Dear Marta,

A rinse tank with a stagnant zone washes out at two rates, and the slower one sets the length of the rinse. The six problems below derive both rates, show how far more water can speed up the slower one, and apply the result to the gaps between wafers.

The premises are these. A flushed volume V₁ receives clean water at the volume flow Q and loses liquid at the same flow. It exchanges liquid with a dead volume V₂ at the volume flow q, the same in both directions. Each volume is well mixed, so the liquid at the outlet has the concentration c₁ of the flushed volume, while the dead volume has the concentration c₂. The contaminant is dissolved, does not react, and neither sticks to nor leaves any surface. Q, q, V₁ and V₂ are positive and constant during a rinse. A decay rate s is counted positive when the concentration falls as exp(−st).

PROBLEM 1. THE TWO RATES

Write the contaminant balances and find the decay rates. Show that they are real, positive and different.

Solution. The amount in each volume changes by what flows in minus what flows out:

    V₁ dc₁/dt = −(Q + q) c₁ + q c₂
    V₂ dc₂/dt = q c₁ − q c₂

Let both concentrations vary as exp(−st). The balances become

    (Q + q − sV₁) c₁ = q c₂
    (q − sV₂) c₂ = q c₁

If one concentration were zero, the other would be zero too. For a nonzero solution we may therefore multiply the two lines and cancel c₁c₂:

    (Q + q − sV₁)(q − sV₂) = q²     (A)

Expanding and dividing by V₁V₂ gives

    s² − S s + P = 0
    S = (Q + q)/V₁ + q/V₂
    P = Qq/(V₁V₂)

The two roots are

    s₊ = [S + √(S² − 4P)]/2
    s₋ = [S − √(S² − 4P)]/2

The quantity under the root can be written as

    S² − 4P = [(Q + q)/V₁ − q/V₂]² + 4q²/(V₁V₂)

This is positive, so the roots are real and different. Their sum S and their product P are positive, so both roots are positive. The contaminant decays without oscillation.

PROBLEM 2. WHERE THE RATES LIE

Two simple rates suggest themselves: Q/V₁, at which the flushed volume would clear if it were alone, and q/V₂, at which the dead volume would clear into pure water. Show that both lie between s₋ and s₊.

Solution. The polynomial p(s) = s² − Ss + P opens upward, so it is negative between its roots and nowhere else. Insert the two simple rates:

    p(Q/V₁) = −Qq/V₁²
    p(q/V₂) = −q²/(V₁V₂)

Both values are negative. Hence

    s₋ < Q/V₁ < s₊   and   s₋ < q/V₂ < s₊

The slow rate is below both simple rates. In particular, no choice of Q lifts it above q/V₂ while q and V₂ stay fixed.

PROBLEM 3. THE WASHOUT CURVES

At t = 0 both volumes have the concentration c₀. Find c₁ and c₂ at later times, and check the total amount of contaminant that leaves.

Solution. Each concentration is a sum of the two exponentials. Two conditions fix its amplitudes: the starting value and the starting slope. At t = 0 the balances give

    dc₁/dt = −Qc₀/V₁   and   dc₂/dt = 0

Write c₁/c₀ = A₊ exp(−s₊t) + A₋ exp(−s₋t). The conditions are A₊ + A₋ = 1 and s₊A₊ + s₋A₋ = Q/V₁, so

    A₊ = (Q/V₁ − s₋)/(s₊ − s₋)
    A₋ = (s₊ − Q/V₁)/(s₊ − s₋)

By Problem 2 both amplitudes are positive. The same procedure for the dead volume gives

    c₂/c₀ = [s₊ exp(−s₋t) − s₋ exp(−s₊t)]/(s₊ − s₋)

Here the fast term is negative. It makes the curve start flat, because the dead volume begins to clear after the flushed volume has become cleaner than it.

For the check, add the two balances. The exchange terms cancel, and integration over all times gives

    Q ∫c₁ dt = c₀(V₁ + V₂)

Everything that was in the tank leaves through the outlet. Integrating the second balance alone gives −V₂c₀ = q∫c₁ dt − q∫c₂ dt, and therefore

    τ₂ = ∫(c₂/c₀) dt = (V₁ + V₂)/Q + V₂/q

This time, the area under the dead-volume curve, contains a part V₂/q that does not depend on Q. It also equals S/P, which will be useful in the next problem.

PROBLEM 4. THE TAIL WHEN EXCHANGE IS SLOW

Find a simple formula for s₋ when exchange is slow, with bounds on its error. Then let Q grow at fixed q.

Solution. Solve equation (A) for the factor that belongs to the dead volume:

    s₋V₂ = q − q²/(Q + q − s₋V₁)

Since s₋ < Q/V₁, the denominator is larger than q and so positive. Dropping s₋V₁ enlarges the denominator and hence the right side. This gives an upper bound, which I call s₀:

    s₋ < s₀ = qQ/[V₂(Q + q)]

A lower bound follows from s₋ = P/s₊. Because s₊ = S − s₋ is smaller than S, we have s₋ > P/S = 1/τ₂. Written with s₀, the two bounds are

    s₀/(1 + ε) < s₋ < s₀
    ε = qV₁/[V₂(Q + q)]

So "slow exchange" means that ε is small: q/V₂ is small compared with (Q + q)/V₁. Then

    s₋ ≈ qQ/[V₂(Q + q)]

The formula has a simple reading. Since 1/(s₀V₂) = 1/q + 1/Q, the two flows act like conductances in series. A contaminant molecule in the dead volume must first be exchanged and then be flushed out.

Now vary Q at fixed q. Differentiating (A) with respect to Q gives

    ds₋/dQ = (q − s₋V₂)/[V₁(q − s₋V₂) + V₂(Q + q − s₋V₁)]

Both brackets are positive by Problem 2, so the tail rate rises with Q. As Q grows without limit, ε tends to zero and s₀ tends to q/V₂. The bounds close on each other, and

    s₋ → q/V₂

The tail saturates at the exchange rate of the dead volume.

The ceiling depends on the premise that q stays fixed when Q changes. Suppose instead that the main flow drives the exchange, with q = βQ and β constant. Then every term on the right of the balances is proportional to Q, and so are both decay rates. There is no ceiling in that case. Within this model, a plot of s₋ against Q distinguishes the two cases: a curve that levels off means fixed q, and a straight line through the origin means q proportional to Q.

PROBLEM 5. READING THE DEAD VOLUME FROM THE OUTLET

You know Q and record the outlet concentration from a uniform start. A fit gives s₊, s₋ and the tail amplitude A₋. Find V₁, q and V₂.

Solution. The starting slope gives the rate κ = Q/V₁:

    κ = (1 − A₋)s₊ + A₋s₋
    V₁ = Q/κ

The product of the rates is P = κq/V₂, so

    q/V₂ = s₊s₋/κ

The sum of the rates is S = κ + q/V₁ + q/V₂. Solving for q/V₁ gives

    q/V₁ = s₊ + s₋ − κ − s₊s₋/κ = (s₊ − κ)(κ − s₋)/κ

The amplitudes of Problem 3 say that s₊ − κ = A₋(s₊ − s₋) and κ − s₋ = A₊(s₊ − s₋). With V₁ = Q/κ this becomes

    q = Q A₊A₋ (s₊ − s₋)²/κ²

and V₂ follows from q and q/V₂.

Here is an example with invented readings. At Q = 1000 cm³/s the fit gives s₊ = 0.08 s⁻¹, s₋ = 0.008 s⁻¹ and A₋ = 0.15. Then

    κ = 0.0692 s⁻¹
    V₁ = 1.45 × 10⁴ cm³
    q = 138 cm³/s
    V₂ = 1.49 × 10⁴ cm³

One outlet curve thus determines all three unknowns of the model. The tail rate alone does not: in the slow-exchange formula it fixes a combination of q and V₂, and the amplitude is needed to separate them.

PROBLEM 6. GAPS BETWEEN WAFERS

Wafers of diameter D = 300 mm stand at a pitch of 5 mm. Treat the gaps between them as the dead volume. How long must the rinse last until the concentration in the gaps has fallen to a fraction f = 0.001 of its starting value? Which helps more, twice the flow or twice the exchange?

Solution. Take a model tank with the following assumed parameters:

    number of wafers N = 50
    wafer thickness = 0.8 mm
    flushed volume V₁ = 15000 cm³
    flow Q = 1000 cm³/s
    exchange speed u = 2 mm/s

The exchange speed is defined as follows. Water crosses a gap of width g with the mean speed u through the cross-section Dg, so one gap exchanges the flow uDg. I treat the wafers as flat discs and each gap as well mixed, and I hold u fixed when Q changes. The numbers below belong to this model.

All gaps start alike and obey the same balance, so they keep the same concentration and can be added into one dead volume. There are N − 1 of them:

    g = pitch − thickness = 4.20 mm
    V₂ = (N − 1)πD²g/4 = 1.45 × 10⁴ cm³
    q = (N − 1)uDg = 123 cm³/s

In the ratio of the last two, the number and the width of the gaps cancel:

    q/V₂ = 4u/(πD) = 0.00849 s⁻¹

At fixed u, the ceiling of the tail rate therefore depends on the wafer diameter but not on the pitch. The pitch enters below the ceiling, through q/Q: a wider gap raises q and lowers s₀ = (q/V₂)/(1 + q/Q).

The quadratic of Problem 1 gives

    s₊ = 0.0759 s⁻¹
    s₋ = 0.00745 s⁻¹

The slow-exchange formula gives s₀ = 0.00756 s⁻¹, which is 1.4 percent above s₋. The parameter ε is 0.113.

For the rinse time, use c₂ from Problem 3. Its derivative is negative for t > 0, so it passes the fraction f once. Keeping the slow term alone gives

    t = (1/s₋) ln{s₊/[(s₊ − s₋)f]} = 941 s

At this time the omitted fast term is less than 1 × 10⁻⁶ of the slow one. The same holds for the two variations below.

There is also a floor that no flow can beat. Since c₁ is positive, the second balance gives dc₂/dt > −(q/V₂)c₂, and so c₂ stays above c₀ exp(−qt/V₂). Hence

    t > (V₂/q) ln(1/f) = (πD/4u) ln(1/f) = 814 s

Now compare the two changes, each made alone. The water used is Qt.

    Original tank: t = 941 s, water 0.941 m³
    Twice the flow Q: t = 874 s, water 1.75 m³
    Twice the exchange speed u: t = 544 s, water 0.544 m³

Doubling the flow shortens the rinse by 7.0 percent and raises the water use. Doubling the exchange speed shortens it by 42 percent and lowers the water use. In this tank the exchange is the better thing to improve.

How far can more water shorten the rinse before the exchange speed sets the limit? The plot shows the rinse time t against the flow Q for u = 2 mm/s and for u = 4 mm/s, with f, V₁ and the wafer stack as above. Each curve flattens toward its own floor (V₂/q) ln(1/f), and doubling u lowers both the curve and the floor.

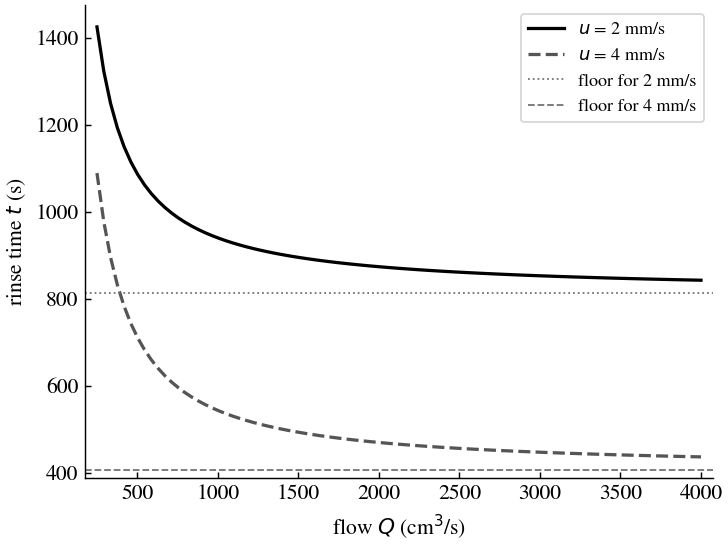

One last result concerns your outlet meter. In the tail, the second line of the exponential balances in Problem 1 gives the ratio

    c₁/c₂ = 1 − s₋V₂/q = 0.122

The outlet is cleaner than the gaps. If you stopped when the outlet reached the fraction f, you would stop after 659 s, and the gaps would still hold the fraction 0.00819 of their starting concentration. To end the rinse with the gaps at f, wait until the outlet has fallen to f(1 − s₋V₂/q) = 1.22 × 10⁻⁴.

The outlet curve also shows when the tail begins. Its two terms are equal at

    t = ln(A₊/A₋)/(s₊ − s₋) = 27.1 s

After that the slow term is the larger one, and its share grows with time. The logarithm of the outlet reading then approaches a straight line with slope −s₋, which is where to read the tail rate for Problem 5.

Yours,
Henrik